\section*{Down-state capacitance over a rough interface}

\subsection*{Premises and symbols}

A metal membrane has closed onto a tantalum pentoxide film of thickness $t=150$ nm. I treat the film as a model dielectric of uniform thickness with an assumed relative permittivity $\varepsilon_r=25$, so every figure below that depends on $\varepsilon_r$ belongs to this model. The electrode is a square of side 100 $\mu$m and area $A$.

The underside of the membrane is uneven. It touches the film at some places and leaves a vacuum gap $g$ elsewhere. My premises about the gap are these:
\begin{itemize}
\item Equal intervals of $g$ between 0 and $h$ cover equal areas. The full range is $h=30$ nm.
\item The gap varies so slowly sideways that the field at each point is taken as normal to the film. Edge fields are left out.
\item The membrane is one equipotential and the lower electrode is another.
\end{itemize}

Two lengths describe the same gap distribution. One is the full range $h$. The other is the rms roughness $\sigma$, by which I mean the rms deviation of $g$ from its own mean. For the present interface $\sigma=8.66$ nm; its relation to $h$ is derived in the mended calculation.

The local capacitance per area comes first, since the wrong and the mended calculations share it. With no free charge on the film surface, the normal displacement $D$ is the same in film and gap. The voltage across the stack is
\begin{equation}
V=\frac{D\,t}{\varepsilon_0\varepsilon_r}+\frac{D\,g}{\varepsilon_0},
\end{equation}
and therefore
\begin{equation}
c(g)=\frac{D}{V}=\frac{\varepsilon_0}{g+t/\varepsilon_r}.
\label{local}
\end{equation}
At $g=0$ everywhere this gives the ideal capacitance
\begin{equation}
C_0=\frac{\varepsilon_0\varepsilon_r A}{t},
\end{equation}
which is 14.8 pF here. I call $F=C/C_0$ the retained fraction and $1-F$ the lost fraction.

\subsection*{Attempt 1 (WRONG: the rms roughness is used as the full range)}

This attempt contains an error, and its result must not be used. I wanted the average of (\ref{local}) over the electrode, and for that I needed the density of gap heights. I took the roughness figure $\sigma$ as the width of the uniform distribution and wrote
\begin{equation}
p_{\mathrm{wrong}}(g)=\frac{1}{\sigma},\qquad 0\le g\le\sigma .
\label{wrongdensity}
\end{equation}
The average then became
\begin{equation}
C_{\mathrm{wrong}}
=A\int_0^{\sigma}\frac{1}{\sigma}\,
\frac{\varepsilon_0}{g+t/\varepsilon_r}\,dg
=\frac{\varepsilon_0A}{\sigma}
\ln\left(1+\frac{\varepsilon_r\sigma}{t}\right).
\end{equation}
With $w=\varepsilon_r\sigma/t=1.44$, the retained fraction came out as
\begin{equation}
F_{\mathrm{wrong}}=\frac{\ln(1+w)}{w}=0.619,
\end{equation}
or $C_{\mathrm{wrong}}=9.13$ pF. The integration is correct for the density that was put into it. The density is what fails.

\subsection*{The symptom}

I can bound the answer without doing the average. Let $x=g/h$, which runs from 0 to 1, and let
\begin{equation}
u=\frac{\varepsilon_r h}{t}=5.
\end{equation}
Relative to the ideal value, the local capacitance is $f(x)=1/(1+ux)$. This function is convex, so it lies on or below the chord that joins its end points. Explicitly,
\begin{equation}
1-\frac{u x}{1+u}-\frac{1}{1+ux}
=\frac{u^2x(1-x)}{(1+u)(1+ux)}\ge 0 .
\end{equation}
The mean of $x$ is $1/2$, because the gap is uniformly distributed over its range. Averaging the inequality gives
\begin{equation}
F\le\frac12\left(1+\frac{1}{1+u}\right)=0.583.
\label{upper}
\end{equation}
The right-hand side is the retained fraction of an interface with half its area in contact and the other half at the full gap $h$. No distribution on the same range with the same mean gap can retain more.

My attempt gave 0.619, which is above this ceiling. A smooth spread of gaps cannot beat the half-and-half interface, so the attempt is inconsistent with the premises.

\subsection*{The faulty line}

The line at fault is (\ref{wrongdensity}). I can convict it by computing the rms deviation that it implies. Its mean gap is $\sigma/2$, and its variance is
\begin{equation}
\int_0^{\sigma}\frac{1}{\sigma}\left(g-\frac{\sigma}{2}\right)^2dg
=\frac{\sigma^2}{12}.
\end{equation}
The distribution that was meant to have an rms roughness of 8.66 nm thus has one of 2.50 nm. The input does not come back out.

The mistake also has a plain geometrical reading. The density (\ref{wrongdensity}) contains no gap larger than $\sigma$. In the stated interface, the fraction of the area with $g>\sigma$ is $1-\sigma/h$, which is 71.1\%. The attempt moved all of that area closer to the film and reduced the mean gap from 15 nm to 4.33 nm.

\subsection*{Mended derivation}

The density that follows from the premises is
\begin{equation}
p(g)=\frac1h,\qquad 0\le g\le h .
\end{equation}
Its mean is $h/2$, and its rms deviation follows from
\begin{equation}
\sigma^2=\frac1h\int_0^h\left(g-\frac h2\right)^2dg=\frac{h^2}{12},
\qquad h=\sqrt{12}\,\sigma .
\label{convert}
\end{equation}
This is the conversion that the attempt left out. Patches at different places are connected in parallel between the same two equipotentials, so their capacitances add:
\begin{equation}
C=\frac{A}{h}\int_0^h\frac{\varepsilon_0\,dg}{g+t/\varepsilon_r}
=\frac{\varepsilon_0A}{h}
\left[\ln\left(g+\frac{t}{\varepsilon_r}\right)\right]_0^h .
\end{equation}
The difference of the logarithms is the logarithm of $(h+t/\varepsilon_r)/(t/\varepsilon_r)$. Hence
\begin{equation}
C=\frac{\varepsilon_0A}{h}
\ln\left(1+\frac{\varepsilon_rh}{t}\right),
\qquad
F=\frac{\ln(1+u)}{u},
\qquad
u=\frac{\varepsilon_rh}{t}.
\label{result}
\end{equation}
If the roughness is supplied as an rms value, (\ref{convert}) gives $u=\sqrt{12}\,\varepsilon_r\sigma/t$.

For the present interface
\begin{equation}
F=0.358,\qquad C=5.29\ \mathrm{pF}.
\end{equation}

I make two checks. First, as $u\to0$ the logarithm gives $F=1-u/2+\cdots$, so the ideal capacitance returns for a vanishing range. Secondly, convexity supplies a floor as well as a ceiling. The curve $f(x)$ lies on or above its tangent at $x=1/2$, and the average of that tangent is its value at the mean. Together with (\ref{upper}) this gives
\begin{equation}
\frac{1}{1+u/2}\le F\le\frac12\left(1+\frac1{1+u}\right).
\end{equation}
The numbers are 0.286 for the floor and 0.583 for the ceiling, and the mended value lies between them. The floor is what I would get by replacing the whole distribution with its mean gap. That replacement underestimates $C$, because the patches with small gaps contribute more than the linear trend gives them.

\subsection*{Size of the error}

\begin{center}
\begin{tabular}{lcc}
\hline
 & Attempt 1 (wrong) & Mended \\
\hline
Largest gap (nm) & 8.66 & 30 \\
Retained fraction & 0.619 & 0.358 \\
Lost fraction & 0.381 & 0.642 \\
Capacitance (pF) & 9.13 & 5.29 \\
\hline
\end{tabular}
\end{center}

The slip overstates the down-state capacitance by 3.85 pF, which is 72.7\% of the mended value. It reports a loss of 38.1\% where the model loses 64.2\%.

I also want to know how the error depends on the stack. The ratio of the wrong to the mended capacitance is
\begin{equation}
R(u)=\frac{\sqrt{12}\,\ln(1+u/\sqrt{12})}{\ln(1+u)} .
\end{equation}
Numerator and denominator both vanish at $u=0$. The quotient of their derivatives is
\begin{equation}
q(u)=\frac{\sqrt{12}\,(1+u)}{\sqrt{12}+u},
\end{equation}
which rises from 1 towards $\sqrt{12}$. Since $R(u)$ is a weighted mean of $q$ over the interval from 0 to $u$, with positive weight $1/(1+u)$, it lies below $q(u)$ and rises with $u$. Its limits are 1 for $u\to0$ and $\sqrt{12}$ for $u\to\infty$. The slip therefore overstates $C$ for every positive $u$, by a factor that grows with permittivity and roughness and falls with film thickness.

The ceiling test has a limited reach. At $u=10$ the slip gives a retained fraction of 0.470, below the ceiling of 0.545, so the test passes a wrong result. The variance test on the density depends on neither $\varepsilon_r$ nor $t$, and it exposes the slip at any $u$.

The retained fraction is plotted against $u$ for the wrong and the mended formulas, together with the convexity ceiling and floor; the vertical line marks the present interface, $u=5$. The mended curve stays between the two bounds, whereas the wrong one lies above the ceiling until $u=6.35$ and then drops below it, where the ceiling test no longer catches the slip.

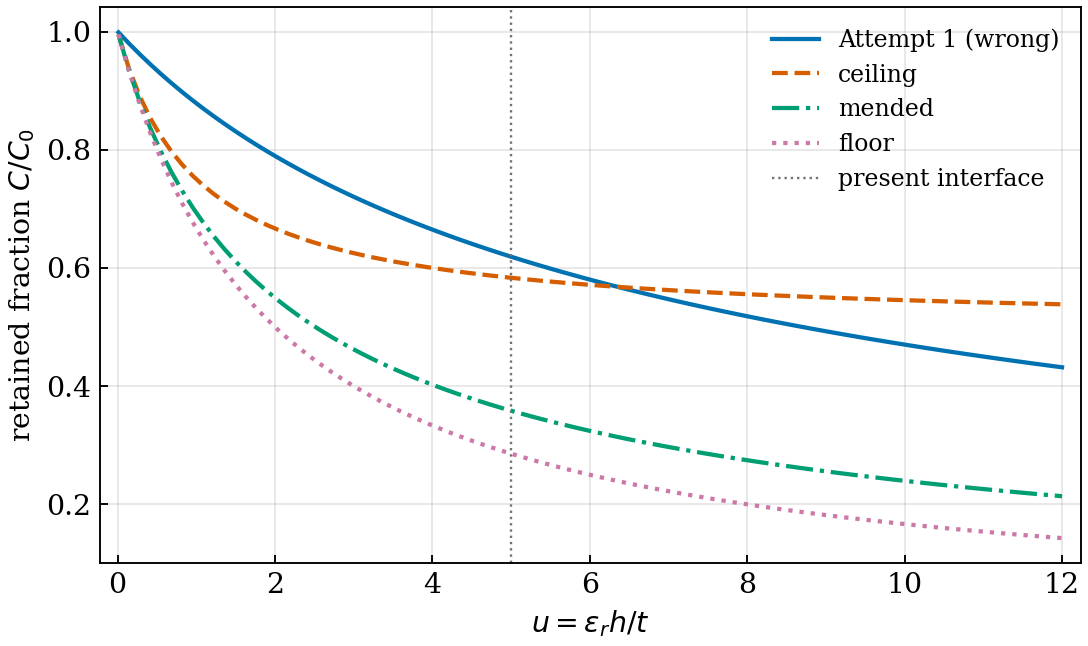

\subsection*{What the slip does to a roughness specification}

Suppose I require the closed switch to retain half of its ideal capacitance. The integral $F=\int_0^1dx/(1+ux)$ decreases as $u$ grows, so the condition $\ln(1+u)=u/2$ has one positive root, $u=2.51$. The permitted range is
\begin{equation}
h=\frac{ut}{\varepsilon_r}=15.1\ \mathrm{nm},
\end{equation}
and by (\ref{convert}) the permitted rms roughness is 4.35 nm.

With the slip I would write the first of these lengths into the specification as an rms value. An interface that just met it would have a full range of 52.2 nm and would retain a fraction 0.261 instead of one half.

\subsection*{What it does to the gain from a thinner film}

Halving $t$ at fixed $\varepsilon_r$ and an unchanged gap distribution doubles $C_0$. The rough interface gains less:
\begin{equation}
\frac{C(t/2)}{C(t)}=\frac{\ln(1+2u)}{\ln(1+u)}=1.34.
\end{equation}
The wrong formula, with $w$ in place of $u$, promises a factor of 1.52. The slip thus inflates both the capacitance of the present stack and the benefit expected from thinning its film. In both cases the cure is to convert $\sigma$ to $h=\sqrt{12}\,\sigma$ before using (\ref{result}).